# Frenkel–Ladd free energy of an MgO crystal: the superfluous $N!$

## Model and conventions

The system is a model MgO crystal in the rock-salt structure at 2500 K, held at fixed volume. It has $N=$ 512 mobile atoms, half Mg and half O, inside a frame of fixed atoms, so that a uniform shift of the mobile atoms costs energy. The premises are:

- The atoms obey classical statistics, and $k$ is Boltzmann's constant.
- Atom $i$ belongs to site $\mathbf R_i$ and never changes site. Its displacement is $\mathbf u_i=\mathbf r_i-\mathbf R_i$.
- The potential energy $U(\mathbf u_1,\dots,\mathbf u_N)$ is zero when every atom is on its site. It is harmonic, and its $3N$ orthonormal modes $q_j$ have curvatures $\kappa_j$.
- Half of the modes have the assumed curvature $\kappa_a=$ 20 eV/Å², the other half the assumed curvature $\kappa_b=$ 40 eV/Å². 

The reference is the Einstein crystal,

$$U_E=\frac{k_s}{2}\sum_i|\mathbf u_i|^2=\frac{k_s}{2}\sum_j q_j^2 .$$

Its spring constant is matched to the mean-square displacement per atom in the crystal, $k_s=3kT/\langle\delta r^2\rangle$. Equipartition gives $\langle q_j^2\rangle=kT/\kappa_j$, hence

$$\langle\delta r^2\rangle=\frac{3kT}{2}\left(\frac1{\kappa_a}+\frac1{\kappa_b}\right),\qquad k_s=\frac{2\kappa_a\kappa_b}{\kappa_a+\kappa_b}.$$

The values are $\langle\delta r^2\rangle=$ 0.0242 Å² and $k_s=$ 26.7 eV/Å².

## Wrong attempt

**This attempt is wrong, and so is its result.**

**Step 1.** "Atoms of a kind are indistinguishable, so the Einstein partition function is divided by $N!$":

$$Z_E^{\text{wrong}}=\frac1{N!}\prod_i\frac1{\Lambda_i^3}\left(\frac{2\pi kT}{k_s}\right)^{3/2},\qquad \Lambda_i=\frac{h}{\sqrt{2\pi m_ikT}} .$$

Therefore

$$F_E^{\text{wrong}}=\frac{3kT}{2}\sum_i\ln\frac{k_s\Lambda_i^2}{2\pi kT}+kT\ln N! .$$

**Step 2.** Along the path $U_\lambda=U_E+\lambda(U-U_E)$, mode $j$ has curvature $k_s+\lambda(\kappa_j-k_s)$. Equipartition gives the integrand per atom,

$$\frac{\langle U-U_E\rangle_\lambda}{N}=\frac{3kT}{4}\sum_{c=a,b}\frac{\kappa_c-k_s}{k_s+\lambda(\kappa_c-k_s)} .$$

Its integral from 0 to 1 is

$$\frac{\Delta F}{N}=\frac{3kT}{4}\ln\frac{\kappa_a\kappa_b}{k_s^2},$$

which is 0.0190 eV.

**Step 3.** The sum $F_E^{\text{wrong}}+\Delta F$ gives 0.469 eV per atom. **This is the wrong answer.**

## The symptom

Take two such blocks, each in its own fixed frame, with no interaction between them. Their energies add, their partition functions multiply, and the free energy of the pair must be twice that of one block. The free energy per atom must therefore stay the same.

The attempt, applied to all $2N$ atoms at once, divides by $(2N)!$ instead of $(N!)^2$. Its free energy per atom rises by

$$\frac{kT}{2N}\ln\frac{(2N)!}{(N!)^2},$$

which tends to $kT\ln2$ for large $N$ by Stirling's formula. Joining more blocks continues the drift:

| Mobile atoms | Wrong $F/N$ (eV) | Correct $F/N$ (eV) |
|---:|---:|---:|
| 512 | 0.469 | −0.661 |
| 1024 | 0.617 | −0.661 |
| 4096 | 0.915 | −0.661 |

Pressure and internal energy don't reveal the slip. The extra term $kT\ln N!$ is independent of volume, so it drops out of $P=-(\partial F/\partial V)_{T,N}$. It is proportional to $T$, so it also drops out of $F-T(\partial F/\partial T)_{V,N}$.

## The faulty line

The fault is the factor $1/N!$ in Step 1. The Gaussian integral there covers one assignment of labelled atoms to sites. The factorials of classical statistics belong to an integral over all assignments.

With $N_{\text{Mg}}$ and $N_{\text O}$ atoms of the two kinds, the full partition function carries the factor $1/(N_{\text{Mg}}!\,N_{\text O}!)$. There are $N_{\text{Mg}}!\,N_{\text O}!$ ways to place the labelled atoms on sites of their own kind. Relabelling turns each into any other, so all contribute equally:

$$Z=\frac{1}{N_{\text{Mg}}!\,N_{\text O}!}\;N_{\text{Mg}}!\,N_{\text O}!\;Z_{\text{one assignment}}=Z_{\text{one assignment}} .$$

No factorial remains. The same count holds for the crystal, the Einstein crystal and every point of the path between them.

## Mended derivation

**Reference.** For one assignment,

$$Z_\lambda=\left(\prod_i\Lambda_i^{-3}\right)\int e^{-U_\lambda/kT}\,d^{3N}u .$$

At $\lambda=0$ the integral is a product of $3N$ Gaussians, each equal to $\sqrt{2\pi kT/k_s}$. With $\omega_i=\sqrt{k_s/m_i}$,

$$F_E=\frac{3kT}{2}\sum_i\ln\frac{k_s\Lambda_i^2}{2\pi kT}=3kT\sum_i\ln\frac{\hbar\omega_i}{kT} .$$

For equal masses this becomes $3NkT\ln(\hbar\omega/kT)$. With masses of 24.305 amu for Mg and 15.999 amu for O, the model has $F_E/N=$ −0.680 eV.

**Integration.** Let $F_\lambda=-kT\ln Z_\lambda$ and $\Delta U=U-U_E$. Differentiation under the integral gives

$$\frac{dF_\lambda}{d\lambda}=\langle\Delta U\rangle_\lambda,\qquad F=F_E+\int_0^1\langle U-U_E\rangle_\lambda\,d\lambda .$$

This step and the next hold for anharmonic $U$ too, provided that the integrals converge and may be differentiated under the integral sign.

**Two-sided bound.** A second differentiation gives

$$\frac{d\langle\Delta U\rangle_\lambda}{d\lambda}=-\frac{\langle\Delta U^2\rangle_\lambda-\langle\Delta U\rangle_\lambda^2}{kT}\le0 .$$

The integrand never increases, so its integral lies between its end values:

$$F_E+\langle U-U_E\rangle_U\le F\le F_E+\langle U-U_E\rangle_E .$$

The subscript $U$ denotes an average in the crystal ($\lambda=1$), and $E$ an average in the Einstein crystal ($\lambda=0$).

**What matching achieves.** Call the lower bound $B(k_s)$. The crystal averages don't depend on $k_s$, so

$$\frac{dB}{dk_s}=\frac{3NkT}{2k_s}-\frac N2\langle\delta r^2\rangle,\qquad \frac{d^2B}{dk_s^2}=-\frac{3NkT}{2k_s^2}<0 .$$

The choice $k_s=3kT/\langle\delta r^2\rangle$ thus gives the highest lower bound. It doesn't by itself make the integrand flat: a constant integrand requires zero variance of $\Delta U$ along the path.

**Result.** Step 2 of the attempt stands. In the matched harmonic model the integrand ends at zero, so the lower bound equals $F_E$. Per atom:

| Quantity | Value (eV) |
|---|---:|
| Lower bound | −0.680 |
| Correct $F/N$ | −0.661 |
| Upper bound | −0.640 |

## Size of the error

The slip raises the free energy per atom by

$$\frac{F^{\text{wrong}}-F}{N}=\frac{kT\ln N!}{N} .$$

At 2500 K and $N=$ 512, this is 1.13 eV per atom, or 5.25 $kT$. It is 28.0 times the width of the correct bracket, and the wrong answer lies above the correct upper bound.

The plot below shows the wrong and the correct free energy per atom against $N$, at 2500 K and with the curvatures held at 20 and 40 eV/Å². The correct value stays level, while the wrong one keeps climbing as the crystal grows. The vertical gap between the curves is the error $kT\ln N!/N$.

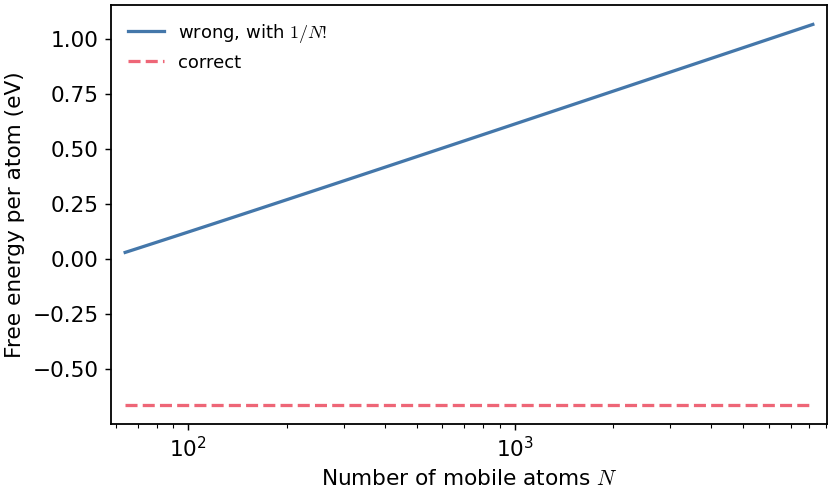

The wrong reference shifts both bounds by the same amount as $F$. A bracket built on it therefore still encloses the wrong answer, whereas the block-doubling test exposes it. In a comparison with a melt whose free energy is counted correctly, the slip would penalise the crystal by the full 1.13 eV per atom.

The error depends on $T$ and $N$ alone. The assumed curvatures affect the free energies in the tables, but not the difference between wrong and correct values.